# Phase lag of SiO in modulated-beam oxidation of silicon

## Statement

An oxygen beam is taken to etch a clean silicon surface by the net reaction $2\,\mathrm{Si}+\mathrm{O_2}\to 2\,\mathrm{SiO(g)}$, under the following premises.

1. The surface is uniform and is held at a constant temperature. It receives the O₂ flux $J(t)=J_0\,(1+m\cos\omega t)$, with modulation depth $0<m\le 1$ and angular frequency $\omega>0$.
2. An incident molecule sticks with a constant probability $s>0$, independent of coverage. It dissociates without delay and places two oxygen atoms in a surface state 1.
3. Oxygen passes from state 1 to a second surface state 2 with the first-order rate constant $k_1$. It leaves state 2 as gaseous SiO with the first-order rate constant $k_2$. Both steps are irreversible, and both constants are positive and independent of coverage.
4. The substrate supplies silicon without limit, and adsorbed oxygen has no other fate: it forms no SiO₂, does not dissolve in the crystal and does not desorb as O₂.

Both fluxes are referred to the surface plane, so the phases contain no flight times. A positive phase angle $\varphi$ means that the SiO signal lags behind the O₂ beam.

**Result.** Under these premises the SiO flux approaches, from any initial coverage, the periodic form

$$\Phi(t)=2sJ_0\,\bigl[1+mA\cos(\omega t-\varphi)\bigr],\tag{1}$$

with relative amplitude and phase lag

$$A=\frac{k_1k_2}{\sqrt{(k_1^2+\omega^2)(k_2^2+\omega^2)}},\qquad \varphi=\arctan\frac{\omega}{k_1}+\arctan\frac{\omega}{k_2}.\tag{2}$$

The relative amplitude $A$ is the modulation depth of the SiO flux divided by that of the O₂ flux. Neither $A$ nor $\varphi$ depends on $s$, $J_0$ or $m$.

**Corollaries.**

- (a) At low frequency $\varphi/\omega$ tends to the mean residence time of an oxygen atom, $\tau=1/k_1+1/k_2$.
- (b) The lag rises from $0$ to $\pi$ with frequency. It passes $\pi/2$ at $\omega_q=\sqrt{k_1k_2}$, where $A\le 1/2$.
- (c) One pair $(A,\varphi)$ at a known frequency determines the two rate constants, apart from their order.
- (d) For equal rate constants $A=(1+\cos\varphi)/2$, which is the largest amplitude that the two steps allow at a given lag.

## Proof of the result

### Step 1. Balance equations

Let $n_1$ and $n_2$ be the numbers of oxygen atoms per unit area in the two states. By premise 2, state 1 gains $2sJ$ atoms per unit area and time. By premises 3 and 4, its loss is $k_1n_1$, and this loss is the gain of state 2. Each atom that leaves state 2 is carried off in one SiO molecule. Hence

$$\frac{dn_1}{dt}=2sJ(t)-k_1n_1,\qquad \frac{dn_2}{dt}=k_1n_1-k_2n_2,\qquad \Phi=k_2n_2.\tag{3}$$

These equations are linear with constant coefficients. Their general solution is therefore one particular solution plus the general solution of the equations with $J=0$.

### Step 2. A periodic solution

Write the beam as $J=J_0+\mathrm{Re}\,(mJ_0e^{i\omega t})$ and try

$$n_j(t)=\bar n_j+\mathrm{Re}\,\bigl(\hat n_je^{i\omega t}\bigr),\qquad j=1,2,$$

with real constants $\bar n_j$ and complex constants $\hat n_j$. The coefficients in (3) are real, so the constant and oscillating parts can be balanced separately. The constant parts give

$$k_1\bar n_1=k_2\bar n_2=2sJ_0.\tag{4}$$

The mean SiO flux is thus $2sJ_0$, two molecules for each O₂ molecule that sticks.

In the oscillating parts, differentiation multiplies by $i\omega$:

$$(k_1+i\omega)\,\hat n_1=2smJ_0,\qquad (k_2+i\omega)\,\hat n_2=k_1\hat n_1.$$

Solving the first equation for $\hat n_1$ and inserting it in the second gives the complex amplitude of the SiO flux,

$$k_2\hat n_2=2smJ_0\,H(\omega),\qquad H(\omega)=\frac{k_1}{k_1+i\omega}\cdot\frac{k_2}{k_2+i\omega}.\tag{5}$$

The transfer function $H$ is a product of two factors because the output of the first step is the input of the second.

### Step 3. Modulus and argument

The number $k_j+i\omega$ lies in the first quadrant of the complex plane. Its modulus is $\sqrt{k_j^2+\omega^2}$, and its argument is $\theta_j=\arctan(\omega/k_j)$, with $0<\theta_j<\pi/2$. Each factor in (5) is therefore

$$\frac{k_j}{k_j+i\omega}=\frac{k_j}{\sqrt{k_j^2+\omega^2}}\,e^{-i\theta_j}=\cos\theta_j\,e^{-i\theta_j}.$$

In a product the moduli multiply and the arguments add, so

$$H=Ae^{-i\varphi},\qquad A=\cos\theta_1\cos\theta_2,\qquad \varphi=\theta_1+\theta_2.\tag{6}$$

These are the expressions (2). Since $\mathrm{Re}\,(He^{i\omega t})=A\cos(\omega t-\varphi)$, adding the mean flux from (4) gives (1).

### Step 4. Decay of the initial state

Let $u_1$ and $u_2$ be the differences between an arbitrary solution of (3) and the periodic one. They obey (3) with $J=0$. The first equation gives $u_1=u_1(0)\,e^{-k_1t}$. Multiplying the second by $e^{k_2t}$ and integrating gives

$$u_2(t)=u_2(0)\,e^{-k_2t}+k_1u_1(0)\,g(t),\qquad g(t)=\int_0^te^{-k_1t'}e^{-k_2(t-t')}\,dt'.$$

The integral is

$$g(t)=\frac{e^{-k_1t}-e^{-k_2t}}{k_2-k_1}\quad(k_1\ne k_2),\qquad g(t)=t\,e^{-kt}\quad(k_1=k_2=k).\tag{7}$$

If $k_{\min}$ is the smaller rate constant, the integrand does not exceed $e^{-k_{\min}t}$, so $0\le g\le t\,e^{-k_{\min}t}$. Both differences therefore tend to zero. Every solution approaches (1), whether the rate constants are equal or not, which completes the proof.

## Proof of the corollaries

### (a) Residence time

Consider one oxygen atom placed in state 1 at $t=0$. Its occupation probabilities $u_1$ and $u_2$ obey (3) with $J=0$, starting from $u_1(0)=1$ and $u_2(0)=0$. The probability density for its departure as SiO at time $t$ is then $p(t)=k_2u_2=k_1k_2\,g(t)$. For unequal constants, (7) gives

$$\int_0^\infty p\,dt=\frac{k_1k_2}{k_2-k_1}\left(\frac1{k_1}-\frac1{k_2}\right)=1,$$

$$\tau=\int_0^\infty t\,p\,dt=\frac{k_1k_2}{k_2-k_1}\left(\frac1{k_1^2}-\frac1{k_2^2}\right)=\frac1{k_1}+\frac1{k_2}.$$

For equal constants $p=k^2t\,e^{-kt}$, and the two integrals are $1$ and $2/k$, in agreement with these expressions.

By (1), each maximum of the SiO flux follows a maximum of the beam after the time $\varphi/\omega$. Because $(\arctan x)/x\to1$ as $x\to0$, equation (2) gives $\varphi/\omega\to\tau$ as $\omega\to0$. Because $\arctan x<x$ for $x>0$, the delay at a finite frequency is shorter than $\tau$.

### (b) The quarter-period lag

Each angle $\theta_j$ increases strictly from $0$ to $\pi/2$ with frequency. By (6), $\varphi$ rises from $0$ to $\pi$ while $A$ falls from $1$ to $0$. The reciprocal of (5) is

$$\frac{e^{i\varphi}}{A}=1-\frac{\omega^2}{k_1k_2}+i\omega\left(\frac1{k_1}+\frac1{k_2}\right).\tag{8}$$

The lag equals $\pi/2$ where the real part vanishes, and the imaginary part is then $1/A$. This gives

$$\omega_q=\sqrt{k_1k_2},\qquad A(\omega_q)=\frac{\sqrt{k_1k_2}}{k_1+k_2}\le\frac12.\tag{9}$$

The inequality follows from $k_1+k_2-2\sqrt{k_1k_2}=(\sqrt{k_1}-\sqrt{k_2})^2\ge0$, and it becomes an equality for $k_1=k_2$.

For comparison, let the oxygen be divided among parallel channels with positive fractions $f_l$, each channel having a single first-order step with constant $\kappa_l$. Each channel contributes one factor of the form in (5), so together they have the transfer function $\sum_l f_l\kappa_l/(\kappa_l+i\omega)$. Its real part, $\sum_l f_l\kappa_l^2/(\kappa_l^2+\omega^2)$, is positive and its imaginary part is negative, so its lag lies between $0$ and $\pi/2$. A lag above $\pi/2$ therefore excludes a single first-order step and any parallel set of such steps.

### (c) Recovery of the rate constants

Put $x_j=\omega/k_j$. The imaginary and real parts of (8) give

$$x_1+x_2=\frac{\sin\varphi}{A},\qquad x_1x_2=1-\frac{\cos\varphi}{A}.$$

Hence $x_1$ and $x_2$ are the roots of

$$A\,x^2-x\sin\varphi+A-\cos\varphi=0.$$

The discriminant is $\sin^2\varphi-4(A-\cos\varphi)A=1-4(A-\tfrac12\cos\varphi)^2$, so

$$\frac{\omega}{k_{1,2}}=\frac{1}{A}\left[\frac{\sin\varphi}{2}\pm\sqrt{\frac14-\left(A-\frac{\cos\varphi}{2}\right)^2}\,\right].\tag{10}$$

Equation (2) is unchanged when $k_1$ and $k_2$ are exchanged. The periodic SiO signal therefore does not tell which root belongs to the first step.

### (d) Equal rate constants

The product formula for cosines turns (6) into

$$A=\tfrac12\bigl[\cos\varphi+\cos(\theta_1-\theta_2)\bigr]\le\tfrac12\,(1+\cos\varphi).$$

Since $|\theta_1-\theta_2|<\pi/2$, equality holds if and only if $\theta_1=\theta_2$, that is, $k_1=k_2=k$. In that case

$$A=\frac{k^2}{k^2+\omega^2}=\frac{1+\cos\varphi}{2},\qquad \varphi=2\arctan\frac{\omega}{k}.\tag{11}$$

As the frequency varies, the point with polar coordinates $(A,\varphi)$ traces half of a cardioid. On this curve the discriminant in (10) vanishes, and the double root gives $k=2\omega A/\sin\varphi$.

## Numerical illustration

Take a model of a Si(111) surface at 750 °C that obeys premises 1–4. Assume two equal rate constants, $k_1=k_2=k$ with $k$ = 200 s⁻¹, and a sticking probability $s$ = 0.1. The temperature and the crystal face enter through these assumed parameters, so the results below are those of the model. The beam has a mean flux $J_0$ = 1.0 × 10¹⁴ cm⁻² s⁻¹, a modulation depth $m$ = 1 and a modulation frequency of 50 Hz.

The angular frequency is $\omega$ = 314 s⁻¹, so $\omega/k$ = 1.57. Each step contributes a lag of 57.5° and an amplitude factor of 0.537. Equation (11) then gives

- a relative amplitude $A$ = 0.288,
- a phase lag $\varphi$ = 2.01 rad, or 115.0°.

By (4), the mean SiO flux is 2.00 × 10¹³ cm⁻² s⁻¹, and each surface state holds on average 1.00 × 10¹¹ oxygen atoms per cm². By (1), the flux oscillates between 1.42 × 10¹³ and 2.58 × 10¹³ cm⁻² s⁻¹. Its maxima follow those of the beam by $\varphi/\omega$ = 6.39 ms, which is shorter than the mean residence time $\tau$ = 10 ms.

By (9), the lag passes $\pi/2$ at the frequency $\omega_q/2\pi$ = 31.8 Hz, where $A=1/2$. The chosen frequency lies above this value, and the lag of 115.0° is larger than a single first-order step, or any parallel set of such steps, can produce.

Corollary (b) is illustrated by plotting the lag against the modulation frequency for the equal constants of this model, for two steps with $k_1=9k_2$, and for a single step, all with the same mean residence time $\tau$ = 10 ms. The curves coincide at low frequency, where $\varphi\approx\omega\tau$, but the single step stays below 90°, whereas both two-step curves rise toward 180°. They pass 90° at 31.8 Hz for the equal constants and at 53.1 Hz for the unequal ones.

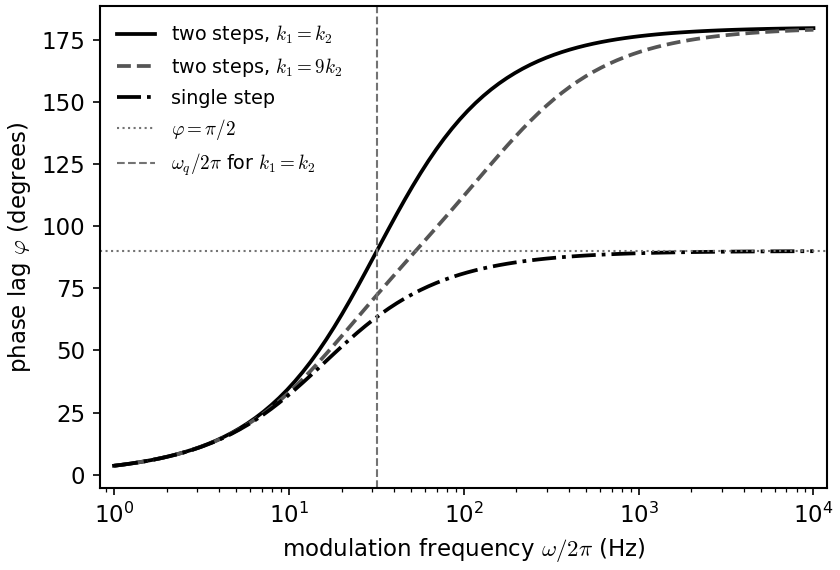

